# Screening law for coupling between distant wires

**Law over one plane.** Two thin parallel wires run at heights $h_1$ and $h_2$ above a grounded plane, in a dielectric of uniform permittivity $\varepsilon$. Their axes are a horizontal distance $s$ apart. For $s\to\infty$ at fixed heights and radii, their coupling capacitance per length obeys

$$C_m\;\to\;\frac{C_1C_2\,h_1h_2}{\pi\varepsilon s^2}.$$

**Law between two planes.** If a second grounded plane lies parallel to the first at distance $b$, with both wires in between, then

$$C_m\;\to\;\frac{C_1C_2}{\pi\varepsilon}\,\sin\frac{\pi h_1}{b}\,\sin\frac{\pi h_2}{b}\;e^{-\pi s/b}.$$

In each law $C_i$ is the isolated capacitance per length: that of wire $i$ to the grounded plane or planes present, with the other wire removed.

**Conventions.** The wires are infinitely long conductors of circular cross-section with radii $a_1$ and $a_2$. They touch neither each other nor a plane. The lower plane is $y=0$, and planes have potential zero. Charges $q_i$ and capacitances are per unit length, in SI units. Potentials and charges are related by $V_i=\sum_j P_{ij}q_j$.

**Thin-wire model.** The charge of each wire is placed on its axis, and $V_i$ is the mean potential over the circumference of wire $i$. A wire's own line charge gives a constant potential on its circumference. The rest of the potential is continuous at the axis, so it too becomes constant on the circumference as the radius shrinks. In that limit each wire surface is an equipotential, as a conductor requires. All results below are those of this model.

## Problem 1. Potential coefficients over one plane

Show that

$$P_{ii}=\frac{1}{2\pi\varepsilon}\ln\frac{2h_i}{a_i},\qquad P_{12}=\frac{1}{4\pi\varepsilon}\ln\frac{s^2+(h_1+h_2)^2}{s^2+(h_1-h_2)^2}.$$

**Solution.** Put wire 1 at $(0,h_1)$ and an image charge $-q_1$ at $(0,-h_1)$. A line charge $q$ has the potential $-(q/2\pi\varepsilon)\ln r$ up to a constant, and the constants of charge and image cancel. The sum is

$$\varphi(x,y)=\frac{q_1}{4\pi\varepsilon}\ln\frac{x^2+(y+h_1)^2}{x^2+(y-h_1)^2}.$$

It vanishes at $y=0$, and in the region $y>0$ its source is the charge $q_1$. It is therefore the required potential.

The mean of a harmonic function over a circle equals its value at the centre, provided that the function is harmonic throughout the disc. The potential of wire 1 is harmonic inside wire 2, so its mean there is $\varphi(s,h_2)$. This gives $P_{12}$.

On the circumference of wire 1 the distance to its own charge is $a_1$. The image lies outside the wire, at distance $2h_1$ from its axis, so the mean of its logarithm is $\ln 2h_1$. Hence $V_1=(q_1/2\pi\varepsilon)(\ln 2h_1-\ln a_1)$, which gives $P_{11}$. Exchanging the wires gives $P_{22}$ and $P_{21}=P_{12}$.

## Problem 2. From potential coefficients to coupling

Hold wire 1 at $V_1$ and ground wire 2. The coupling capacitance is defined by the induced charge, $q_2=-C_mV_1$. Show that

$$C_m=\frac{C_1C_2P_{12}}{1-C_1C_2P_{12}^2}.$$

Find also the potential of wire 2 when it is uncharged and floating.

**Solution.** Removing wire 2 leaves $V_1=P_{11}q_1$, so $C_1=1/P_{11}$, and likewise $C_2=1/P_{22}$. Inverting the two equations for the potentials gives

$$\begin{pmatrix}q_1\\q_2\end{pmatrix}=\frac{1}{P_{11}P_{22}-P_{12}^2}\begin{pmatrix}P_{22}&-P_{12}\\-P_{12}&P_{11}\end{pmatrix}\begin{pmatrix}V_1\\V_2\end{pmatrix}.$$

With $V_2=0$ the second row yields

$$C_m=\frac{P_{12}}{P_{11}P_{22}-P_{12}^2}.$$

Multiplying numerator and denominator by $C_1C_2$ gives the stated form. When $P_{12}\to0$ at fixed $C_1$ and $C_2$, it follows that

$$\frac{C_m}{C_1C_2P_{12}}\to1.$$

The distance dependence of the coupling is then that of $P_{12}$.

For a floating wire, $q_2=0$. The potentials are $V_1=P_{11}q_1$ and $V_2=P_{12}q_1$, so

$$\frac{V_2}{V_1}=C_1P_{12}.$$

## Problem 3. The inverse-square law

Derive the law over one plane and its first correction.

**Solution.** Set $u=1/s^2$, $A=(h_1+h_2)^2$ and $B=(h_1-h_2)^2$. Then

$$4\pi\varepsilon P_{12}=\ln(1+uA)-\ln(1+uB)=u(A-B)-\tfrac12u^2(A^2-B^2)+O(u^3).$$

Since $A-B=4h_1h_2$ and $A+B=2(h_1^2+h_2^2)$,

$$P_{12}=\frac{h_1h_2}{\pi\varepsilon s^2}\left[1-\frac{h_1^2+h_2^2}{s^2}+O(s^{-4})\right].$$

The denominator in Problem 2 differs from 1 by $C_1C_2P_{12}^2$, which is of order $s^{-4}$. It therefore leaves the first correction unchanged:

$$C_m=\frac{C_1C_2h_1h_2}{\pi\varepsilon s^2}\left[1-\frac{h_1^2+h_2^2}{s^2}+O(s^{-4})\right].$$

The leading term is the stated law. The correction is negative, so the law is approached from below at large $s$.

The two factors of height have separate origins. Wire 1 and its image form a line dipole of moment $2h_1q_1$ per length, directed away from the plane. At lateral distance $s$ and height $h_2\ll s$ its potential is

$$\frac{2h_1q_1}{2\pi\varepsilon}\,\frac{h_2}{s^2}=\frac{h_1h_2q_1}{\pi\varepsilon s^2}.$$

The factor $h_1$ comes from the dipole moment, and $h_2$ from the height at which its potential is sampled.

## Problem 4. A line charge between two planes

For planes at $y=0$ and $y=b$, set $\theta_i=\pi h_i/b$. Show that for $s>0$

$$P_{12}=\frac{1}{\pi\varepsilon}\sum_{n=1}^{\infty}\frac{\sin n\theta_1\,\sin n\theta_2}{n}\,e^{-n\pi s/b}
=\frac{1}{4\pi\varepsilon}\ln\frac{\cosh(\pi s/b)-\cos(\theta_1+\theta_2)}{\cosh(\pi s/b)-\cos(\theta_1-\theta_2)}.$$

**Solution.** The potential of wire 1 obeys $-\varepsilon\nabla^2\varphi=q_1\delta(x)\delta(y-h_1)$. Expand it in functions that vanish on both planes, $\varphi=\sum_n f_n(x)\sin k_ny$ with $k_n=n\pi/b$. Multiplying by $(2/b)\sin k_ny$ and integrating over $0<y<b$ gives

$$f_n''-k_n^2f_n=-\frac{2q_1}{\varepsilon b}\sin(k_nh_1)\,\delta(x).$$

The solution that decays on both sides is $f_n=A_ne^{-k_n|x|}$. Its slope jumps by $-2k_nA_n$ at $x=0$, so

$$A_n=\frac{q_1\sin(k_nh_1)}{\varepsilon bk_n}=\frac{q_1\sin n\theta_1}{n\pi\varepsilon}.$$

The potential at the axis of wire 2, divided by $q_1$, is the series.

For the sum, write $t=e^{-\pi s/b}<1$ and use

$$2\sin n\theta_1\sin n\theta_2=\cos n(\theta_1-\theta_2)-\cos n(\theta_1+\theta_2).$$

The real part of the series for $-\ln(1-te^{i\theta})$ is

$$\sum_{n=1}^\infty\frac{t^n\cos n\theta}{n}=-\tfrac12\ln(1-2t\cos\theta+t^2).$$

Applying it to both cosines gives

$$P_{12}=\frac1{4\pi\varepsilon}\ln\frac{1-2t\cos(\theta_1+\theta_2)+t^2}{1-2t\cos(\theta_1-\theta_2)+t^2}.$$

Division of numerator and denominator by $2t$, with $(t+1/t)/2=\cosh(\pi s/b)$, gives the closed form.

## Problem 5. The exponential law

Find the isolated capacitance between two planes and derive the second law.

**Solution.** By Problem 4 the potential of wire 1 at a general point is

$$\varphi(x,y)=\frac{q_1}{4\pi\varepsilon}\ln\frac{\cosh(\pi x/b)-\cos[\pi(y+h_1)/b]}{\cosh(\pi x/b)-\cos[\pi(y-h_1)/b]}.$$

Let $r$ be the distance from the axis of wire 1. As $r\to0$ the denominator tends to $\pi^2r^2/(2b^2)$ and the numerator to $1-\cos2\theta_1=2\sin^2\theta_1$. The potential is thus $-(q_1/2\pi\varepsilon)\ln r$ plus a part that is harmonic inside the wire. The value of that part at the axis is its mean over the circumference, so

$$P_{ii}=\frac1{C_i}=\frac{1}{2\pi\varepsilon}\ln\left(\frac{2b}{\pi a_i}\sin\frac{\pi h_i}{b}\right).$$

In the series for $P_{12}$ the first two terms give

$$P_{12}=\frac{\sin\theta_1\sin\theta_2}{\pi\varepsilon}\,e^{-\pi s/b}\left[1+2\cos\theta_1\cos\theta_2\,e^{-\pi s/b}+O(e^{-2\pi s/b})\right].$$

Since $P_{12}\to0$, Problem 2 gives $C_m/(C_1C_2P_{12})\to1$. This proves the exponential law, with decay length $b/\pi$.

## Problem 6. How the two laws are connected

Show that removing the upper plane restores the coefficients of Problem 1. Find the separation beyond which the exponential law falls more steeply than the inverse-square law.

**Solution.** Keep $s$, $h_1$ and $h_2$ fixed and let $b\to\infty$. For small arguments,

$$\cosh\frac{\pi s}{b}-\cos\frac{\pi(h_1\pm h_2)}{b}\approx\frac{\pi^2}{2b^2}\left[s^2+(h_1\pm h_2)^2\right].$$

The common factor cancels in the ratio of Problem 4, leaving $P_{12}$ of Problem 1. In Problem 5, $(2b/\pi a_i)\sin(\pi h_i/b)\to2h_i/a_i$, which restores $P_{ii}$. The inverse-square law thus belongs to $b\to\infty$ taken before $s\to\infty$, and the exponential law to $s\to\infty$ at fixed $b$.

The relative rate of decrease, $-\mathrm d\ln C_m/\mathrm ds$, is $2/s$ for the first law and $\pi/b$ for the second. The second rate is the larger one when $s>2b/\pi$.

## Problem 7. Two Cu lines in SiCOH

Two Cu lines have axes 2 µm apart and 200 nm above a grounded plane in SiCOH. Model them as round wires of assumed radius 20 nm in a uniform dielectric of assumed relative permittivity 3. Find their coupling, and the change when a second grounded plane is added at an assumed plane spacing of 400 nm.

**Solution.** Copper enters as an equipotential conductor, and SiCOH through the assumed permittivity. The numbers are those of this model.

*One plane.* Each line has the isolated capacitance

$$C_1=C_2=\frac{2\pi\varepsilon}{\ln(2h/a)},$$

which is 55.7 pF/m. The inverse-square law with $h_1=h_2=h$ gives $C_m=C_1^2h^2/(\pi\varepsilon s^2)$, or 0.372 pF/m. The full expression of Problem 2, with the logarithm of Problem 1, gives 0.365 pF/m. The law is higher than this by 2.0 %; the first correction, $2h^2/s^2$, is 2.0 %.

If the second line floats uncharged, the leading law gives $V_2/V_1=C_1h^2/(\pi\varepsilon s^2)$. A potential of 1 V on the first line then puts 6.68 mV on the second.

*Two planes.* The lines now lie midway between the planes, so $\sin(\pi h/b)=1$. The isolated capacitance becomes 65.6 pF/m. The decay length $b/\pi$ is 127 nm, and the exponential law gives a coupling of 7.77 × 10⁻⁶ pF/m.

| Quantity | One plane | Two planes |
|---|---|---|
| Isolated capacitance (pF/m) | 55.7 | 65.6 |
| Coupling at the given separation (pF/m) | 0.372 | 7.77 × 10⁻⁶ |

The second plane raises the isolated capacitance of each line and divides the coupling by 4.79 × 10⁴. To reach the same low coupling over one plane, the lines would need the separation

$$s'=\frac{C_1h}{\sqrt{\pi\varepsilon C_m^{(2)}}},$$

where $C_m^{(2)}$ is the coupling between two planes. This follows from solving the inverse-square law for $s$, and it gives 438 µm in place of 2 µm.

The plot below shows the coupling against separation on logarithmic axes, for lines of radius 20 nm at height 200 nm, with relative permittivity 3 and, for two planes, a spacing of 400 nm. Over one plane the full result approaches the straight line of the inverse-square law from below. Between two planes it joins the exponential law, which bends ever more steeply away from the one-plane result.

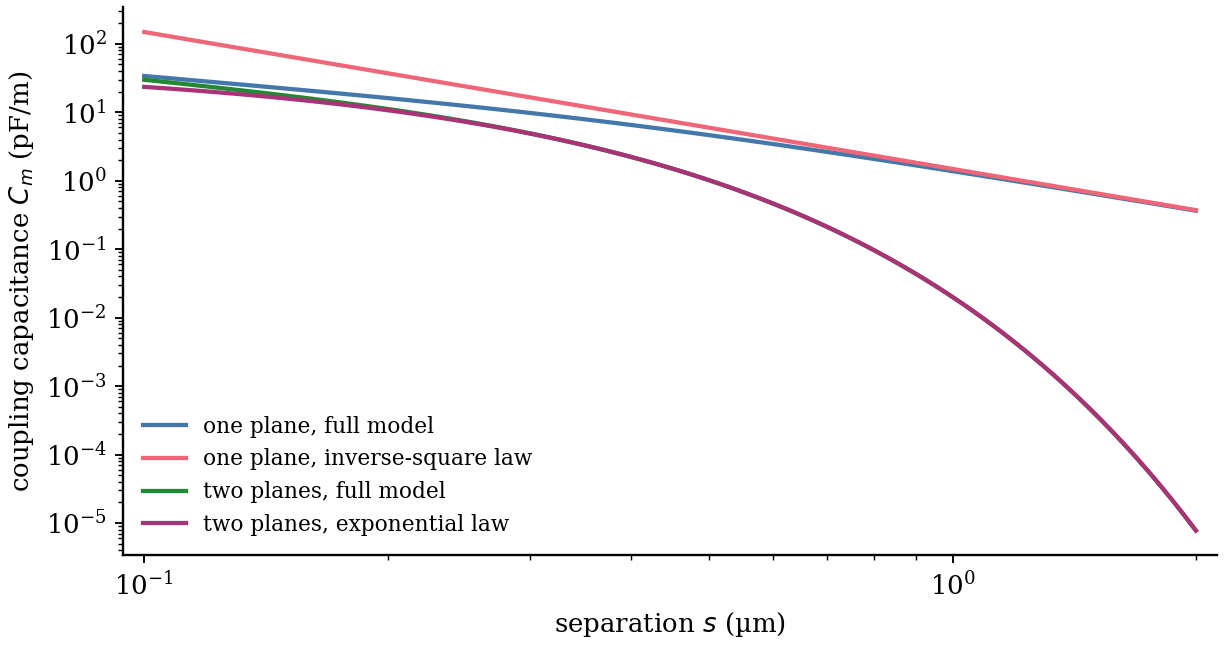

